# Fermi resonance doublet of a fundamental and an overtone

## Result

A one-quantum state $|A\rangle$ of energy $E_1$ and a two-quantum state $|B\rangle$ of energy $E_2$ are coupled by a real cubic matrix element $W\neq0$. Define the signed detuning $d=E_1-E_2$. The coupled levels are

$$\lambda_\pm=\frac{E_1+E_2}{2}\pm\frac D2,\qquad D=\sqrt{d^2+4W^2}. \tag{1}$$

If $|A\rangle$ is Raman bright and $|B\rangle$ is dark, the line strengths $S_+$ (upper line) and $S_-$ (lower line) have the ratio

$$r=\frac{S_+}{S_-}=\frac{D+d}{D-d}. \tag{2}$$

The ratio of the stronger to the weaker line is therefore $R=(D+|d|)/(D-|d|)$. Conversely, the two line positions and $r$ determine the parameters of the model, apart from the sign of $W$:

$$|W|=\frac{D\sqrt r}{1+r},\qquad d=D\,\frac{r-1}{r+1}, \tag{3}$$

$$E_1=\frac{r\lambda_++\lambda_-}{1+r},\qquad E_2=\frac{\lambda_++r\lambda_-}{1+r}. \tag{4}$$

The expression for $|W|$ keeps its value when $r$ is replaced by $1/r$, so $|W|=D\sqrt R/(1+R)$ as well. The sign of $d$ does require knowing which line is the stronger: $d>0$ if it is the upper one, $d<0$ if it is the lower one.

## Premises and conventions

All energies are divided by $hc$ and given as wavenumbers. Levels are measured from the vibrational ground state $|0\rangle$.

1. **Vibrations.** Solid CO2 is modelled as a set of identical linear molecules that vibrate independently of each other. Each has a symmetric stretch with dimensionless coordinate $q_s$ and a doubly degenerate bend with coordinates $q_a,q_b$. The crystal field is taken to preserve this degeneracy. Each coordinate and its momentum satisfy $[q,p]=i$.

2. **Coupling.** The cubic term retained is
$$V=\frac k2\,q_s\left(q_a^2+q_b^2\right), \tag{5}$$
with a real constant $k\neq0$ in wavenumbers.

3. **Resonant block.** $V$ is kept between the stretch fundamental and the two-quantum bend states. Its elements to all other states, the ground state included, are omitted. The energies $E_1$ and $E_2$ are free real parameters; in the harmonic case they are the stretch wavenumber and twice the bend wavenumber.

4. **Brightness.** For the polarisability component $\alpha$ selected by the polarisations, $\langle A|\alpha|0\rangle\neq0$ and $\langle B|\alpha|0\rangle=0$.

5. **Strengths.** Scattering starts from $|0\rangle$. A strength $S$ is the squared modulus of the transition matrix element of $\alpha$. Integrated intensities are converted to strengths by dividing out the factors that depend on the scattered frequency and on the detector.

## Proof

### The cubic matrix element

Write $|n_s;n_a,n_b\rangle$ for the product states of the harmonic oscillators. The bright state is $|A\rangle=|1;0,0\rangle$. There are three states with two bending quanta. A convenient orthonormal basis for them is

$$|B\rangle=\frac{|0;2,0\rangle+|0;0,2\rangle}{\sqrt2},\quad |B'\rangle=\frac{|0;2,0\rangle-|0;0,2\rangle}{\sqrt2},\quad |B''\rangle=|0;1,1\rangle .$$

With $q=(a+a^\dagger)/\sqrt2$, $a^\dagger|0\rangle=|1\rangle$ and $(a^\dagger)^2|0\rangle=\sqrt2\,|2\rangle$, the elements for a single oscillator are

$$\langle0|q|1\rangle=\frac1{\sqrt2},\qquad \langle2|q^2|0\rangle=\frac12\sqrt2=\frac1{\sqrt2}.$$

In $\langle0;2,0|V|1;0,0\rangle$ the term with $q_b^2$ vanishes, because it leaves the overlap $\langle2|0\rangle=0$ of the $a$ oscillator. The term with $q_a^2$ gives

$$\langle0;2,0|V|1;0,0\rangle=\frac k2\cdot\frac1{\sqrt2}\cdot\frac1{\sqrt2}=\frac k4 .$$

The state $|0;0,2\rangle$ gives the same value by exchange of $a$ and $b$. Hence

$$W=\langle B|V|A\rangle=\frac1{\sqrt2}\left(\frac k4+\frac k4\right)=\frac{k}{2\sqrt2}. \tag{6}$$

For $|B'\rangle$ the two contributions cancel. For $|B''\rangle$ the element is zero, since neither $q_a^2$ nor $q_b^2$ puts one quantum into each bend. Moreover, $V$ is linear in $q_s$, so it has no element between states with equal $n_s$. It therefore adds nothing to the diagonal and does not couple the three bend states to each other. The problem reduces to the matrix

$$H=\begin{pmatrix}E_1&W\\ W&E_2\end{pmatrix}. \tag{7}$$

### Levels

The condition $\det(H-\lambda)=0$ reads

$$(E_1-\lambda)(E_2-\lambda)-W^2=\lambda^2-(E_1+E_2)\lambda+E_1E_2-W^2=0 .$$

Its discriminant is

$$(E_1+E_2)^2-4E_1E_2+4W^2=(E_1-E_2)^2+4W^2=D^2,$$

and the quadratic formula gives (1). Since $W\neq0$, it follows that $D>|d|$.

### Strengths

Let $|\pm\rangle$ be the normalised eigenvectors of $H$ and let $f_\pm=|\langle A|\pm\rangle|^2$ be their bright weights. Inserting the identity of the two-state space and using $\langle B|\alpha|0\rangle=0$ gives

$$\langle\pm|\alpha|0\rangle=\langle\pm|A\rangle\langle A|\alpha|0\rangle,\qquad S_\pm=f_\pm\,|\langle A|\alpha|0\rangle|^2 .$$

The second factor cancels from the ratio, so $r=f_+/f_-$. This holds for every molecule, whatever its orientation, provided its bright element is nonzero. Summing the strengths over molecules therefore leaves $r$ unchanged.

Two conditions fix the weights. Completeness gives the first. The spectral decomposition of $\langle A|H|A\rangle=E_1$ gives the second:

$$f_++f_-=1,\qquad f_+\lambda_++f_-\lambda_-=E_1. \tag{8}$$

Inserting (1) into the second condition and using the first yields

$$\frac{E_1+E_2}{2}+\frac D2(f_+-f_-)=E_1,\qquad\text{so}\qquad f_+-f_-=\frac dD .$$

Together with $f_++f_-=1$ this means

$$f_\pm=\frac12\left(1\pm\frac dD\right). \tag{9}$$

The quotient of the two weights is (2). Its denominator is positive because $D>|d|$. For $d\ge0$ the upper line is at least as strong as the lower one and $R=r$; for $d<0$ the order is reversed and $R=1/r$. Both cases are covered by the form with $|d|$.

### Inversion

Equation (2) gives $r(D-d)=D+d$, hence $d(1+r)=D(r-1)$, which is the second part of (3). It follows that

$$D+d=\frac{2rD}{1+r},\qquad D-d=\frac{2D}{1+r}.$$

From the definition of $D$,

$$4W^2=D^2-d^2=(D+d)(D-d)=\frac{4rD^2}{(1+r)^2}.$$

The positive square root gives the first part of (3).

For (4), note that $f_+=r/(1+r)$ and $f_-=1/(1+r)$. The second condition in (8) then gives $E_1$: the energy of the uncoupled fundamental is the centroid of the doublet weighted by strength. The trace of $H$ gives $E_2=\lambda_++\lambda_--E_1$, which is the second part of (4).

The effect of a small error in $r$ follows from $\ln|W|=\ln D+\tfrac12\ln r-\ln(1+r)$. At fixed $D$,

$$\frac{\partial\ln|W|}{\partial\ln r}=\frac12-\frac r{1+r}=\frac{1-r}{2(1+r)}. \tag{10}$$

The magnitude of this coefficient is below $1/2$ for every positive $r$, and it vanishes at $r=1$. To first order, the relative error of $|W|$ is thus less than half the relative error of $r$.

## The same doublet from the self-energy

The propagator of the fundamental is $G(E)=\langle A|(E-H)^{-1}|A\rangle$. It is the component $x_A$ of the solution of

$$(E-E_1)x_A-Wx_B=1,\qquad -Wx_A+(E-E_2)x_B=0 .$$

The second equation gives $x_B=Wx_A/(E-E_2)$. Substitution into the first gives

$$G(E)=\frac1{E-E_1-\Sigma(E)},\qquad \Sigma(E)=\frac{W^2}{E-E_2}. \tag{11}$$

Multiplying numerator and denominator by $E-E_2$ turns this into

$$G(E)=\frac{E-E_2}{(E-\lambda_+)(E-\lambda_-)} .$$

The poles are the two levels. The residue at $\lambda_+$ is $(\lambda_+-E_2)/D=(D+d)/(2D)=f_+$. At $\lambda_-$ it is $(\lambda_--E_2)/(-D)=(D-d)/(2D)=f_-$. The residues are therefore the bright weights (9).

For real $E\neq E_2$ the self-energy is real. The coupling to one discrete, undamped overtone thus splits the fundamental into two sharp levels and gives neither of them a finite lifetime.

When $W\to0$ at fixed $d>0$, the upper level has the expansion

$$\lambda_+=E_1+\frac{D-d}{2}=E_1+\frac{W^2}{d}+O(W^4). \tag{12}$$

The leading shift equals $\Sigma(E_1)$, the result of second-order perturbation theory. At $d=0$ this expression diverges, whereas (1) gives the finite shifts $\pm|W|$.

## Change with pressure

Let $E_1$ and $E_2$ be differentiable functions of the pressure $p$, and let $W$ be independent of $p$. Since $\partial D/\partial E_1=d/D$ and $\partial D/\partial E_2=-d/D$, equations (1) and (9) give

$$\frac{d\lambda_\pm}{dp}=f_\pm\frac{dE_1}{dp}+f_\mp\frac{dE_2}{dp}. \tag{13}$$

Each line moves with the average of the two uncoupled slopes, weighted by its composition. Subtracting the two equations and using $f_+-f_-=d/D$ yields

$$\frac{dD}{dp}=\frac dD\,\frac{d(E_1-E_2)}{dp}. \tag{14}$$

Because $|d|<D$, the splitting changes more slowly than the detuning whenever the detuning changes. From (1), $D\ge2|W|$, with equality at $d=0$. At a pressure where the uncoupled levels cross, the splitting is therefore $2|W|$ and (2) gives two lines of equal strength.

## Numerical illustration: a model of solid CO2 under pressure

At a pressure of 4 GPa the doublet is assumed to have its lower line at 1280 cm⁻¹ and its upper line at 1390 cm⁻¹. The strength ratio of upper to lower line is assumed to be $r$ = 1.5. The results below belong to this model doublet.

**Step 1: splitting.** The difference of the line positions is $D$ = 110.0 cm⁻¹.

**Step 2: coupling and detuning.** Equation (3) gives $|W|$ = 53.9 cm⁻¹ and $d$ = 22.0 cm⁻¹. The detuning is positive, so the uncoupled fundamental lies above the uncoupled overtone. By (6), the cubic constant has the magnitude $|k|=2\sqrt2\,|W|$ = 152.4 cm⁻¹.

**Step 3: uncoupled levels.** Equation (4) gives $E_1$ = 1346.0 cm⁻¹ and $E_2$ = 1324.0 cm⁻¹. Their difference reproduces the detuning of step 2.

**Step 4: sensitivity.** The coefficient (10) is −0.100. To first order, a relative error in $r$ enters $|W|$ multiplied by this number.

**Step 5: higher pressure.** The detuning is now assumed to grow linearly, at 5 cm⁻¹ per GPa, while $W$ stays constant. At the starting pressure, (14) gives a growth of the splitting of 1.00 cm⁻¹ per GPa. At 12 GPa the detuning has reached 62.0 cm⁻¹, and (1) and (2) give the last column of the table.

| Quantity | 4 GPa | 12 GPa |
|---|---:|---:|
| Detuning $d$ (cm⁻¹) | 22.0 | 62.0 |
| Splitting $D$ (cm⁻¹) | 110.0 | 124.3 |
| Strength ratio $r$ | 1.5 | 2.99 |

Both the splitting and the strength ratio are larger at the higher pressure, although the coupling is the same. In this model the change of the doublet comes entirely from the detuning.

The level positions relative to the mean $(E_1+E_2)/2$ are plotted against the detuning $d$, with the coupling held at $|W|$ = 53.9 cm⁻¹. The uncoupled levels cross at $d=0$, whereas the coupled levels stay $2|W|$ apart there and approach the uncoupled ones at large $|d|$. The vertical lines mark the detunings at 4 GPa and 12 GPa, both on the side where the fundamental lies above the overtone.

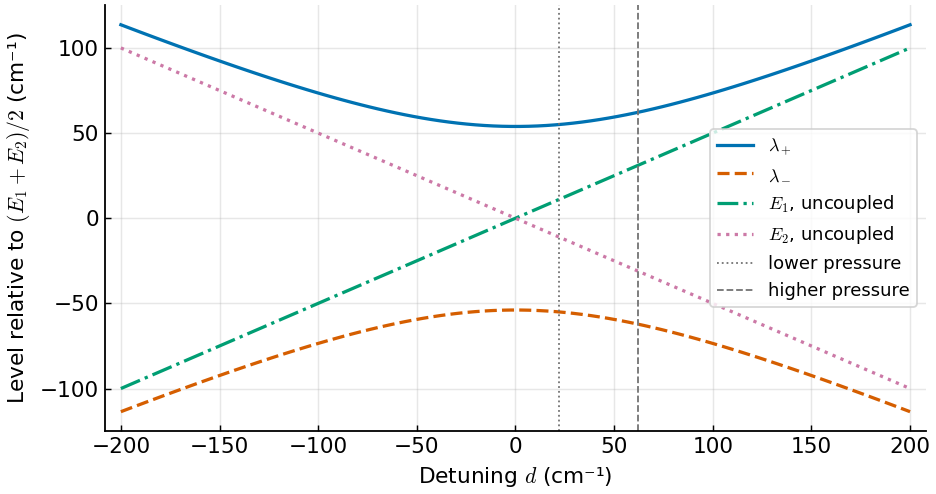

